\section*{Why does a showerhead reactor without radial mixing have the residence times of a stirred tank?}

My reactor is a flat gap of height $H=$ 11~mm between a showerhead and a substrate, both of radius $R=$ 150~mm. Gas enters uniformly over the whole showerhead at $V=$ 50~mm/s and leaves at the rim. Gas that enters near the centre travels far, and gas that enters near the rim leaves at once. I am told that the residence times at the outlet are nevertheless distributed exponentially with mean $H/V$, as in a stirred tank, even if nothing mixes radially. How does this follow, and how much trimethylgallium (TMG) then leaves as its adduct with ammonia?

\section*{Answer}

The result follows from a chain of six short problems. They share these premises:
\begin{itemize}
\item The flow is steady, axisymmetric and without swirl, and the gas density is constant throughout the gap.
\item $V$ is the volume flow per unit showerhead area, taken at the density in the gap. The substrate lets no gas through.
\item Every gas parcel at radius $r$ moves outward with the height-averaged velocity $u(r)$. Parcels do not diffuse radially.
\item The residence time $t$ runs from injection to the crossing of $r=R$.
\end{itemize}

\subsection*{Problem 1: the radial velocity}

Find $u(r)$.

\textbf{Solution.} The gas injected inside radius $r$ must cross the cylinder of radius $r$ and height $H$:
\begin{equation}
\pi r^2 V = 2\pi r H\,u(r)
\quad\Rightarrow\quad
u(r)=\frac{V r}{2H}.
\label{eq:u}
\end{equation}
The velocity grows in proportion to the radius, because the injected flow grows as $r^2$ and the area it crosses grows as $r$.

\subsection*{Problem 2: the time from injection to the rim}

A parcel enters at radius $r_0$. When does it leave?

\textbf{Solution.} Its path obeys $dr/dt=u(r)$, so
\begin{equation}
t(r_0)=\int_{r_0}^{R}\frac{2H}{V r}\,dr
=\frac{2H}{V}\ln\frac{R}{r_0}.
\label{eq:t}
\end{equation}
Solved for the point of entry, this reads
\begin{equation}
r_0(t)=R\,e^{-Vt/(2H)}.
\label{eq:r0}
\end{equation}
The time diverges for $r_0\to0$, but the flow injected inside $r_0$ vanishes there as $r_0^2$.

\subsection*{Problem 3: the distribution at the outlet}

Find the residence-time density $E(t)$ of the gas leaving at $R$, where $E(t)\,dt$ is the fraction of the outlet flow with a residence time between $t$ and $t+dt$.

\textbf{Solution.} By (\ref{eq:t}), gas that stays longer than $t$ has entered inside $r_0(t)$. Injection is uniform, so its share of the flow is a ratio of areas:
\begin{equation}
S(t)=\frac{\pi r_0(t)^2V}{\pi R^2V}=e^{-Vt/H}.
\label{eq:S}
\end{equation}
The density is the rate at which this share falls:
\begin{equation}
E(t)=-\frac{dS}{dt}=\frac{V}{H}\,e^{-Vt/H}.
\label{eq:E}
\end{equation}
The mean residence time is
\begin{equation}
\tau=\int_0^\infty t\,E(t)\,dt=\frac{H}{V}.
\label{eq:tau}
\end{equation}
The factor 2 in the exponent of the area ratio cancels the factor 2 in (\ref{eq:t}). The radius $R$ has dropped out.

\subsection*{Problem 4: the stirred tank, and the gas inside the rim}

(a) Compare $E(t)$ with that of a perfectly mixed tank of the same volume and flow. (b) What is the age distribution of the gas that crosses a smaller radius $r$?

\textbf{Solution.} (a) Let the tank have volume $\Omega$ and constant volume flow $Q$, and let $N$ molecules of a marked batch, which entered at $t=0$, still be inside. Perfect mixing gives them the concentration $N/\Omega$ in the outlet, so
\begin{equation}
\frac{dN}{dt}=-\frac{Q}{\Omega}N
\quad\Rightarrow\quad
\frac{N(t)}{N(0)}=e^{-Qt/\Omega}.
\label{eq:tank}
\end{equation}
With $\Omega=\pi R^2H$ and $Q=\pi R^2V$ the ratio $Q/\Omega$ is $V/H$, and (\ref{eq:tank}) coincides with (\ref{eq:S}). In the tank the exponential comes from random exit. In the gap each parcel has a fixed exit time, and the exponential comes from the spread of entry radii.

(b) The steps of Problems 2 and 3 hold with $R$ replaced by $r$. Since $R$ does not appear in (\ref{eq:E}), the gas crossing any radius has the same age distribution.

\subsection*{Problem 5: a first-order reaction in the gap}

A species enters at concentration $c_0$ and is lost in the gas at the rate $\kappa c$, with constant $\kappa$. The surfaces take up none of it. Which fraction $f$ leaves unreacted?

\textbf{Solution.} A parcel of age $t$ retains the fraction $e^{-\kappa t}$. Averaged over the outlet flow,
\begin{equation}
f=\int_0^\infty E(t)\,e^{-\kappa t}\,dt
=\frac{1}{1+\kappa\tau}.
\label{eq:f}
\end{equation}
A balance over a ring of the gap gives the same result without residence times. For the height-averaged concentration $c(r)$,
\begin{equation}
\frac{d}{dr}\left(\pi r^2V c\right)=2\pi r\left(Vc_0-\kappa Hc\right),
\label{eq:ring}
\end{equation}
which simplifies to $r\,dc/dr=2[c_0-(1+\kappa\tau)c]$. Its general solution is
\begin{equation}
c(r)=\frac{c_0}{1+\kappa\tau}+C\,r^{-2(1+\kappa\tau)}.
\label{eq:c}
\end{equation}
A finite concentration at the centre requires $C=0$. The height-averaged concentration is then the same at every radius, in agreement with Problem 4(b).

If all gas stayed for the single time $\tau$, the unreacted fraction would be $e^{-\kappa\tau}$. Since $e^{x}>1+x$ for $x>0$, this is smaller than $f$: the spread of residence times lowers the conversion at equal mean time.

\subsection*{Problem 6: TMG and ammonia in the 11~mm gap}

Model adduct formation as the irreversible step
\begin{equation}
\mathrm{Ga(CH_3)_3+NH_3\longrightarrow Ga(CH_3)_3{:}NH_3}
\label{eq:adduct}
\end{equation}
with the rate $k\,[\mathrm{TMG}]\,[\mathrm{NH_3}]$ and an assumed rate constant $k=$ 5~m$^3$/(mol\,s), uniform in the gap. The premixed feed, at gap density, contains $a=$ 2~mol/m$^3$ of ammonia and $m=$ 0.01~mol/m$^3$ of TMG. The surfaces take up neither TMG nor adduct. Find the mean residence time, the fraction of TMG that leaves as adduct, and the gap at which this fraction would be one half at the same $V$ and feed.

\textbf{Solution.} The mean residence time is
\begin{equation}
\tau=\frac{H}{V}=0.220\ \mathrm{s}.
\label{eq:taunum}
\end{equation}
By (\ref{eq:r0}), gas that stays longer than $\tau$ has entered inside $R\,e^{-1/2}=$ 91.0~mm. It makes up the fraction $e^{-1}=$ 0.368 of the outlet flow.

Each adduct molecule consumes one ammonia molecule, so the ammonia concentration in a parcel stays between $a-m$ and $a$. Taking it as $a$ makes the loss of TMG first order with $\kappa=ka=$ 10~s$^{-1}$, and $\kappa\tau=$ 2.20. Equation (\ref{eq:f}) then gives
\begin{equation}
f=\frac{1}{1+ka\tau}=0.3125,
\qquad
1-f=0.6875.
\label{eq:fnum}
\end{equation}
The second number is the fraction of TMG that leaves as adduct.

The approximation can be bounded. With the lowest possible ammonia concentration, $a-m$, the unreacted fraction would be 0.3136. The loss frequency in every parcel lies between $k(a-m)$ and $ka$, so the unreacted fraction of the bimolecular model lies between 0.3125 and 0.3136.

The outlet value is an average over very different parcels. Gas that enters at $R/2$ leaves after $2\tau\ln2=$ 0.305~s with the unreacted fraction
\begin{equation}
e^{-2\kappa\tau\ln 2}=2^{-2\kappa\tau}=0.0474,
\label{eq:half}
\end{equation}
while gas that enters at the rim leaves with all its TMG. If all gas stayed for the time $\tau$, the unreacted fraction would be 0.111.

The gap height $H$ is varied in the plot, which shows the unreacted fraction of TMG for exponentially distributed residence times and for the single time $\tau=H/V$, with $V=$ 50~mm/s, $k=$ 5~m$^3$/(mol\,s) and $a=$ 2~mol/m$^3$ held fixed. At every $H>0$ the spread of residence times leaves more TMG unreacted. At $H=$ 30~mm the single time would leave almost none, while the exponential distribution still leaves the fraction 0.143.

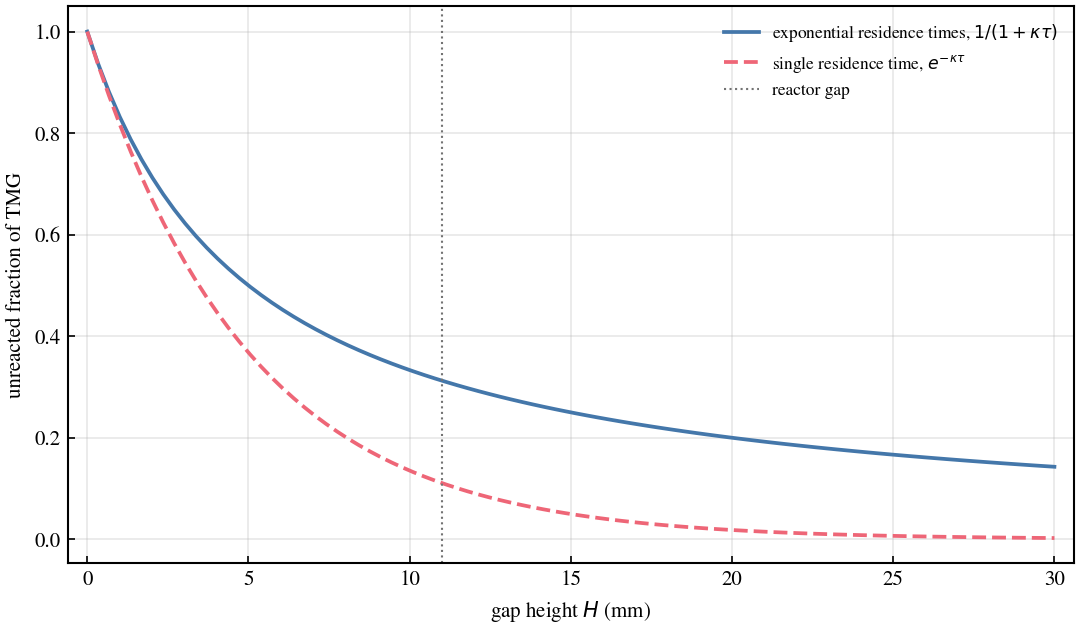

For half the TMG to leave as adduct, (\ref{eq:f}) requires $\kappa\tau=1$, hence
\begin{equation}
H_{1/2}=\frac{V}{ka}=5\ \mathrm{mm}.
\label{eq:Hhalf}
\end{equation}
These fractions belong to the model with the assumed $k$. The residence-time density (\ref{eq:E}) does not depend on $k$: under the premises stated at the start, the gas leaving the gap has exponentially distributed residence times with mean $H/V$, and no radial mixing is needed.